# How the plasmon and the pairs share the f-sum rule

**Lecturer:** Take a three-dimensional, unpolarised gas of electrons of mass $m$, charge $-e$ and density $n$ on a rigid, uniform positive background at zero temperature. We use SI units, fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and a real frequency stands for $\omega+i0$. The scales are

$$k_F=(3\pi^2n)^{1/3},\quad v_F=\frac{\hbar k_F}{m},\quad E_F=\frac{\hbar^2k_F^2}{2m},\quad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

Our premise is the random-phase approximation (RPA): the electrons respond to the total electric potential as free particles do. The dielectric function is then

$$\epsilon=1-\frac{e^2}{\varepsilon_0q^2}\,\frac{2}{\hbar}\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\left[\frac1{\omega-\Omega_{\mathbf k}}-\frac1{\omega+\Omega_{\mathbf k}}\right],\tag{1}$$

where $\Omega_{\mathbf k}=\hbar\,\mathbf k\cdot\mathbf q/m+\hbar q^2/2m$ is the frequency of an electron–hole pair with the hole at $\mathbf k$ and the electron at $\mathbf k+\mathbf q$. The loss function is $L=-\operatorname{Im}(1/\epsilon)$. We take $0<q<2k_F$ and use the variables

$$z=\frac q{2k_F},\quad u=\frac{\omega}{qv_F},\quad \lambda=\frac{qv_F}{\omega_p},\quad \kappa=\frac z\lambda=\frac{\hbar\omega_p}{4E_F}.$$

Thus $0<z<1$, and $\kappa$ is fixed by the density.

## Problem 1. The distribution of pair frequencies

*Write $\epsilon$ as an average over a probability distribution of pair frequencies, and find its real and imaginary parts.*

**Solution.**

**Student:** Let $t$ be the component of $\mathbf k$ along $\mathbf q$ in units of $k_F$. A slice of the Fermi sphere holds the fraction $\frac34(1-t^2)\,dt$ of the electrons, and $\Omega_{\mathbf k}=qv_F(t+z)$. The prefactor becomes $ne^2/(\varepsilon_0\hbar q^3v_F)=1/(2z\lambda^2)$, so

$$\epsilon=1-\frac{3}{8z\lambda^2}\int_{-1}^1(1-t^2)\left[\frac1{u-z-t}-\frac1{u+z+t}\right]dt.\tag{2}$$

With $y=t+z$ the bracket is $2y/(u^2-y^2)$. But that gives a negative weight to $y<0$, and I have counted transitions into occupied states. How can this be a probability distribution?

**Lecturer:** The two defects cancel. Fold the interval $z-1<y<0$ onto positive $y$. For $0<y<1-z$ the factor $1-(y-z)^2$ is then reduced by $1-(y+z)^2$, which counts the transitions whose final state lies inside the Fermi sphere. The difference is $4yz$. Hence

$$\epsilon=1-\frac1{\lambda^2}\left\langle\frac1{u^2-y^2}\right\rangle,\qquad \langle\phi\rangle=\int_0^{1+z}p(y)\,\phi(y)\,dy,\tag{3}$$

with the non-negative weight

$$p(y)=\begin{cases}3y^2,&0\le y\le1-z,\\[2pt] \dfrac{3y}{4z}\left[1-(y-z)^2\right],&1-z\le y\le1+z,\end{cases}$$

and $p=0$ beyond the edge $y=1+z$. For an even function $\phi$ we can undo the folding:

$$\langle\phi\rangle=\frac3{4z}\int_{-1}^1(1-t^2)(t+z)\,\phi(t+z)\,dt.\tag{4}$$

Putting $\phi=1$ gives $\langle1\rangle=1$, so $p$ is normalised.

**Student:** Then for $u>0$ the imaginary part of $1/(u^2-y^2)$ is $-\pi\delta(u-y)/2u$, and

$$\operatorname{Im}\epsilon=\frac{\pi p(u)}{2\lambda^2u}.\tag{5}$$

It is positive in the pair continuum $0<u<1+z$ and zero above it.

**Lecturer:** For the real part, write $1-t^2=(1-x^2)+(x-t)(x+t)$. The principal value of $\int_{-1}^1(1-t^2)\,dt/(x-t)$ is then $G(x)+2x$, where

$$G(x)=(1-x^2)\ln\left|\frac{1+x}{1-x}\right|,\qquad G(\pm1)=0.$$

Apply this to both terms of (2), with $t\to-t$ in the second:

$$\operatorname{Re}\epsilon=1+\frac{3}{8z\lambda^2}\left[4z+G(u+z)-G(u-z)\right].\tag{6}$$

## Problem 2. The total to be shared

*Find the first frequency moment of the loss function.*

**Solution.**

**Student:** I would apply the Kramers–Kronig relation to $1/\epsilon$, but a zero of $\epsilon$ in the upper half-plane would spoil it. What excludes one?

**Lecturer:** The positivity of $p$. In the upper half of the $u$-plane, $u^2$ is either non-real or negative. In the first case (3) gives

$$\operatorname{Im}\epsilon=\frac{\operatorname{Im}u^2}{\lambda^2}\left\langle\frac1{|u^2-y^2|^2}\right\rangle\ne0,$$

and in the second it gives $\epsilon>1$. So $1/\epsilon-1$ is analytic there. It also vanishes at infinity, and therefore

$$\frac1{\epsilon(u)}-1=\frac2\pi\int_0^\infty\frac{u'L(u')}{u^2-u'^2}\,du'.$$

At large $u$ the left side tends to $1/(\lambda^2u^2)$, because $p$ is normalised. Comparing the coefficients of $1/u^2$ gives the f-sum rule:

$$\frac{2\lambda^2}\pi\int_0^\infty uL\,du=1,\qquad\text{or}\qquad\int_0^\infty\omega L\,d\omega=\frac\pi2\omega_p^2.\tag{7}$$

By the *share* of an excitation we mean its contribution to this integral, divided by $\pi\omega_p^2/2$.

**Student:** But (5) already gives $(2\lambda^2/\pi)\int_0^\infty u\operatorname{Im}\epsilon\,du=\int p\,du=1$. Haven't the pairs used up the whole sum?

**Lecturer:** They use up the sum for $\operatorname{Im}\epsilon$, which describes the response to the total potential. The loss function describes the response to an external potential, and the total potential is the external one divided by $\epsilon$. In $L=\operatorname{Im}\epsilon/|\epsilon|^2$ each pair is therefore weighted by $1/|\epsilon|^2$. The two functions have the same first moment, but they distribute it differently over frequency.

## Problem 3. The weight of the plasmon

*Find the contribution to $L$ of a zero of $\epsilon$ above the continuum, and show that its share lies between 0 and 1.*

**Solution.**

**Lecturer:** For $u>1+z$, equation (3) shows that $\epsilon$ is real and rises strictly towards 1. If it is negative at the edge, it has one zero $u_0$ above the edge; otherwise it has none. This zero is the plasmon, with frequency $\omega_{\rm pl}=qv_Fu_0$.

**Student:** But $\operatorname{Im}\epsilon$ vanishes there. How can $\operatorname{Im}\epsilon/|\epsilon|^2$ carry any weight?

**Lecturer:** The denominator vanishes too, so keep a small positive imaginary part $\eta$ in the frequency. Near the zero, $\epsilon\simeq\epsilon'\,(\omega-\omega_{\rm pl}+i\eta)$, where $\epsilon'=\partial\epsilon/\partial\omega>0$ is taken at $\omega_{\rm pl}$. Then

$$L\simeq\frac1{\epsilon'}\,\frac{\eta}{(\omega-\omega_{\rm pl})^2+\eta^2}.$$

The Lorentzian has area $\pi$ for every $\eta$. As $\eta\to0$ it becomes a sharp line,

$$L=W\,\delta(\omega-\omega_{\rm pl}),\qquad W=\frac{\pi}{(\partial\epsilon/\partial\omega)_{\omega_{\rm pl}}},\tag{8}$$

whose share is

$$Z=\frac{\omega_{\rm pl}W}{\pi\omega_p^2/2}=\frac{2\lambda^2u_0}{(\partial\epsilon/\partial u)_{u_0}}.\tag{9}$$

**Student:** What stops a small slope from making $Z$ larger than 1?

**Lecturer:** The slope is tied to the condition for the zero. Put $g(y)=1/(u_0^2-y^2)$. By (3), $\epsilon=0$ means $\langle g\rangle=\lambda^2$, and the slope is $\partial\epsilon/\partial u=2u_0\langle g^2\rangle/\lambda^2$. Thus

$$Z=\frac{\langle g\rangle^2}{\langle g^2\rangle},\qquad\frac1Z-1=\frac{\big\langle(g-\langle g\rangle)^2\big\rangle}{\lambda^4}.\tag{10}$$

The variance is positive, since $g$ is not constant over the continuum, and it is finite, since $u_0$ lies above the edge. Hence $0<Z<1$. The plasmon falls short of the full sum because the pair frequencies have a spread.

## Problem 4. The share at long wavelength

*Expand $Z$ for small $q$ at fixed density, through order $q^6$.*

**Solution.**

**Student:** I need the moments $M_j=\langle y^{2j}\rangle$. With the weight $\frac34(1-t^2)$, the means of $t^2$, $t^4$ and $t^6$ are $1/5$, $3/35$ and $1/21$, and odd powers average to zero. Expanding $(t+z)^{2j+1}$ in (4) gives

$$M_1=\frac35+z^2,\qquad M_2=\frac37+2z^2+z^4,\qquad M_3=\frac13+O(z^2).$$

**Lecturer:** Measure $y^2$ from its mean by setting $\xi=y^2-M_1$. Then $\langle\xi\rangle=0$, and

$$\sigma^2\equiv\langle\xi^2\rangle=M_2-M_1^2=\frac{12}{175}+\frac45z^2,\tag{11}$$

$$\langle\xi^3\rangle=M_3-3M_1M_2+2M_1^3=-\frac{16}{2625}+O(z^2).$$

With $D=u_0^2-M_1$ we have a geometric series,

$$g=\frac1{D-\xi}=\frac1D+\frac\xi{D^2}+\frac{\xi^2}{D^3}+\dots$$

**Student:** We haven't found $u_0$ yet. How do we know that the series converges?

**Lecturer:** Since $g\ge1/u_0^2$, the condition $\langle g\rangle=\lambda^2$ forces $u_0^2\ge1/\lambda^2$. So $D$ grows without limit as $q\to0$, while $\xi$ stays bounded. We may average term by term:

$$\lambda^2=\frac1D+\frac{\sigma^2}{D^3}+\dots,\qquad\text{so}\qquad\frac1D=\lambda^2\left[1+O(\lambda^4)\right].$$

It follows that $u_0^2=\lambda^{-2}+M_1+O(\lambda^2)$, which is the dispersion

$$\omega_{\rm pl}^2=\omega_p^2\left[1+\tfrac35\lambda^2+O(\lambda^4)\right].\tag{12}$$

For the variance, subtract the mean from the series:

$$g-\langle g\rangle=\frac\xi{D^2}+\frac{\xi^2-\sigma^2}{D^3}+O(D^{-4}).$$

Squaring, averaging and inserting the result in (10) gives

$$\frac1Z-1=\sigma^2\lambda^4+2\langle\xi^3\rangle\lambda^6+O(\lambda^8).$$

The left side differs from $1-Z$ at order $\lambda^8$. With $z=\kappa\lambda$ we obtain

$$Z=1-\frac{12}{175}\lambda^4-\left(\frac45\kappa^2-\frac{32}{2625}\right)\lambda^6+O(\lambda^8).\tag{13}$$

The first correction is $-\frac{12}{175}(qv_F/\omega_p)^4$. There is no term in $q^2$.

**Student:** I distrust that. The frequency in (12) has a $q^2$ term, and the share contains the frequency as a factor. Where has the term gone?

**Lecturer:** The weight has an opposite one. Through order $q^2$, equation (3) reads $\epsilon=1-\omega_p^2/\omega^2-\frac35\lambda^2\omega_p^4/\omega^4$. Differentiate it at the frequency (12) and use (8):

$$W=\frac{\pi\omega_p}2\left[1-\tfrac3{10}\lambda^2+O(\lambda^4)\right],\qquad\omega_{\rm pl}=\omega_p\left[1+\tfrac3{10}\lambda^2+O(\lambda^4)\right].$$

The line loses weight at order $q^2$ and moves up by the same fraction, so the product is unchanged at that order. The mean of $y^2$ shifts the plasmon; it takes the variance of $y^2$ to lower its share.

## Problem 5. The remainder

*Express the share $C$ of the continuum as an integral, and recover its leading term without using the plasmon.*

**Solution.**

**Lecturer:** In the continuum, insert (5) into $L=\operatorname{Im}\epsilon/|\epsilon|^2$. The factors in front of the integral in (7) cancel those of (5), leaving

$$C=\int_0^{1+z}\frac{p(u)}{|\epsilon(u)|^2}\,du.\tag{14}$$

Above the edge, $L$ consists of the line (8) and nothing else. The sum rule therefore says

$$Z+C=1.\tag{15}$$

**Student:** That fixes $C$ by subtraction. I want to see the fourth power of $q$ come from the pairs themselves.

**Lecturer:** Hold $u$ fixed between 0 and 1 and let $q\to0$. The difference $G(u+z)-G(u-z)$ in (6) approaches $2zG'(u)$, with $G'(u)=2-4u\operatorname{artanh}u$. Together with (5) this gives

$$\lambda^2\epsilon\to3\left[1-u\operatorname{artanh}u+\frac{i\pi u}2\right].$$

So $\epsilon$ grows as $\lambda^{-2}$ in the continuum. The potential that creates a pair is screened by a factor of order $\lambda^2$, and the pair's contribution, which contains the square of that factor, is of order $\lambda^4$. Taking the limit under the integral in (14),

$$\frac C{\lambda^4}\to\frac13\int_0^1\frac{u^2\,du}{(1-u\operatorname{artanh}u)^2+\pi^2u^2/4}.$$

**Student:** Numerical integration gives 0.0685714, and $12/175$ is 0.0685714. So the screened pairs carry the share that the plasmon lacks in (13).

## Problem 6. The end of the plasmon line

*Find the wavenumber $q_c$ at which the plasmon reaches the continuum, and the limit of $Z$ there. Assume $\frac32\kappa^2(2\ln2-1)<1$.*

**Solution.**

**Student:** At the edge $u=1+z$ I need $G(1)=0$ and $G(1+2z)=-4z(1+z)\ln(1+1/z)$. Then (6) becomes

$$\epsilon_{\rm edge}=1-\frac{3\kappa^2}{2z^2}B(z),\qquad B(z)=(1+z)\ln\left(1+\frac1z\right)-1.$$

The inequalities $1/(1+z)<\ln(1+1/z)<1/z$ show that $B$ is positive and that $B'=\ln(1+1/z)-1/z$ is negative. So $\epsilon_{\rm edge}$ rises strictly with $z$, starting from $-\infty$. The assumption on $\kappa$ makes it positive at $z=1$. It therefore has one zero $z_c<1$, given by

$$z_c^2=\tfrac32\kappa^2B(z_c),\qquad q_c=2k_Fz_c.\tag{16}$$

By Problem 3 the plasmon exists for $q<q_c$. But it stays a sharp line all the way to $q_c$. Why shouldn't it arrive with a finite share and then disappear in a jump?

**Lecturer:** Because the slope of $\epsilon$ diverges at the edge. For $x>1$ we have $G'(x)=2-2H(x)$, with

$$H(x)=x\ln\frac{x+1}{x-1}.$$

Differentiating (6) and inserting the slope in (9) gives the share in closed form:

$$Z=\frac{8z\lambda^4u_0}{3\left[H(u_0-z)-H(u_0+z)\right]}.\tag{17}$$

Let $\Delta=u_0-1-z$ be the gap between the plasmon and the edge. At $q_c$, $\epsilon$ is positive at any fixed distance above the edge. By continuity it is also positive there for $q$ close enough to $q_c$, so the zero lies within that distance. Thus $\Delta\to0$ as $q\to q_c$. In this limit $H(u_0-z)=H(1+\Delta)$ grows as $\ln(2/\Delta)$, while $H(u_0+z)$ stays finite. With $\lambda_c=z_c/\kappa$,

$$Z\simeq\frac{8z_c(1+z_c)\lambda_c^4}{3\left[\ln(2/\Delta)-(1+2z_c)\ln(1+1/z_c)\right]}\to0.\tag{18}$$

**Student:** How can $\epsilon$ be finite at the edge when its slope is infinite?

**Lecturer:** The weight $p$ vanishes linearly at the edge, and for $\Delta=0$ the function $g$ has a simple pole there. The product $pg$ is bounded, so $\langle g\rangle$ is finite, but $pg^2$ retains a simple pole, so $\langle g^2\rangle$ diverges logarithmically. By (10) the share falls continuously to zero, as the inverse logarithm of the gap. For $q_c<q<2k_F$ there is no zero above the edge, and (7) gives $C=1$.

## Problem 7. A model of aluminium

*Represent aluminium by the electron gas above, with the free-electron mass and an assumed density of 180 nm$^{-3}$. At $q/k_F$ = 0.4, find the plasmon energy, its weight and both shares. Then follow the shares towards $q_c$.*

**Solution.**

**Lecturer:** The density is assumed and the RPA is a premise, so the numbers that follow belong to the model, not to the real metal. The scales are $k_F$ = 17.5 nm$^{-1}$, $E_F$ = 11.6 eV and $\hbar\omega_p$ = 15.8 eV, which give $\kappa$ = 0.339. This satisfies the assumption of Problem 6, and (16) yields $q_c/k_F$ = 0.739.

**Student:** Our wavenumber is below that, so there is a plasmon. We have $z$ = 0.200 and $\lambda$ = 0.590, and the continuum ends at the energy $\hbar qv_F(1+z)$ = 11.2 eV. Solving for the zero of (6) above the edge gives $u_0$ = 1.883, or $\hbar\omega_{\rm pl}$ = 17.5 eV.

The slope there is $\partial\epsilon/\partial u$ = 1.33. By (8), the area of the line on an energy axis is $\hbar W$ = 22.0 eV. Equation (17) gives $Z$ = 0.9872.

**Lecturer:** Now find the remainder independently. Integrating (14) numerically, with $\epsilon$ from (5) and (6), gives $C$ = 0.0128. The two shares add to 1.0000, as (15) requires.

**Student:** But the $q^4$ term of (13) predicts $C$ = 0.0083, which is just 65 per cent of that. Is the coefficient wrong?

**Lecturer:** The coefficient belongs to the limit $q\to0$. At our wavenumber the term $\frac45z^2$ in the variance (11), which comes from the recoil frequency $\hbar q^2/2m$, is already 47 per cent of $12/175$. It enters (13) at order $q^6$. Including that order gives $C$ = 0.0117, which removes more than half of the discrepancy. Solving (6) and using (17) at other wavenumbers gives this comparison:

| $q/k_F$ | Gap $\Delta$ | Plasmon share $Z$ | Pair share $1-Z$ | $\frac{12}{175}\lambda^4$ |
|---|---|---|---|---|
| 0.1 | 5.77 | 0.99997 | 3.34 × 10⁻⁵ | 3.25 × 10⁻⁵ |
| 0.4 | 0.683 | 0.9872 | 0.0128 | 0.00833 |
| 0.7 | 0.0244 | 0.652 | 0.348 | 0.0781 |
| 0.7387 | 1.95 × 10⁻⁴ | 0.274 | 0.726 | 0.0968 |

**Student:** The last row has $q/q_c$ = 0.999, and the plasmon still holds more than a fifth of the sum. Is that consistent with a share that vanishes?

**Lecturer:** Yes. For that gap the limiting form (18) gives 0.275, against 0.274 from (17), and it reaches zero through the logarithm of $\Delta$. At the wavenumber of the problem, $q/k_F$ = 0.4, the model's plasmon holds 98.72 per cent of the f-sum rule, and the screened pair continuum holds the other 1.28 per cent.

The plot below follows the plasmon share $Z$ from (17) and the pair share $C=1-Z$ on a logarithmic scale, at fixed $\kappa$ = 0.339, up to just below $q_c/k_F$ = 0.739. At long wavelength $C$ follows the $q^4$ term of (13), and including the $q^6$ term extends the agreement to larger $q$. Close to $q_c$ both approximations fall far short, as the plasmon share drops steeply and the pairs take over most of the sum.

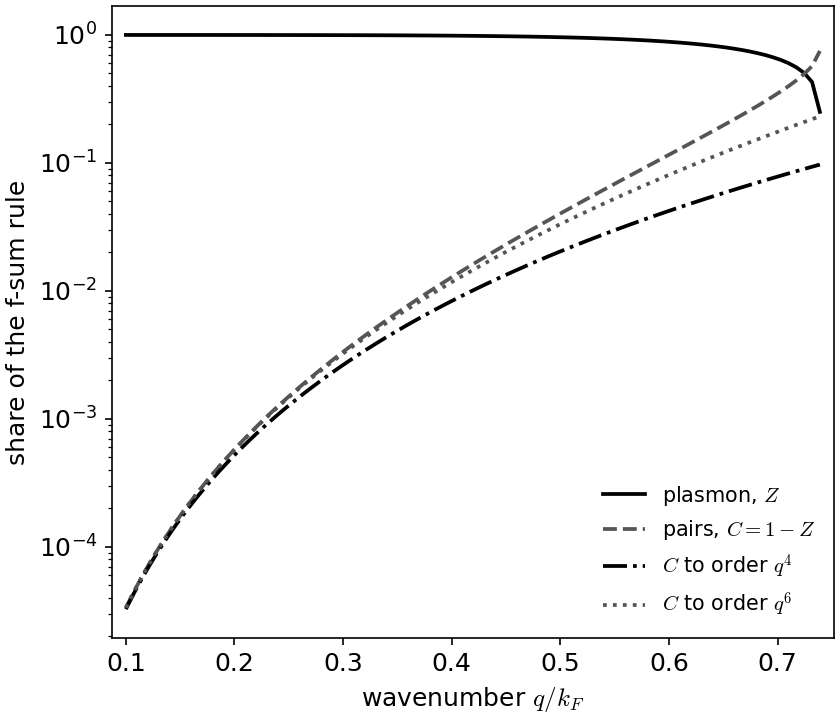

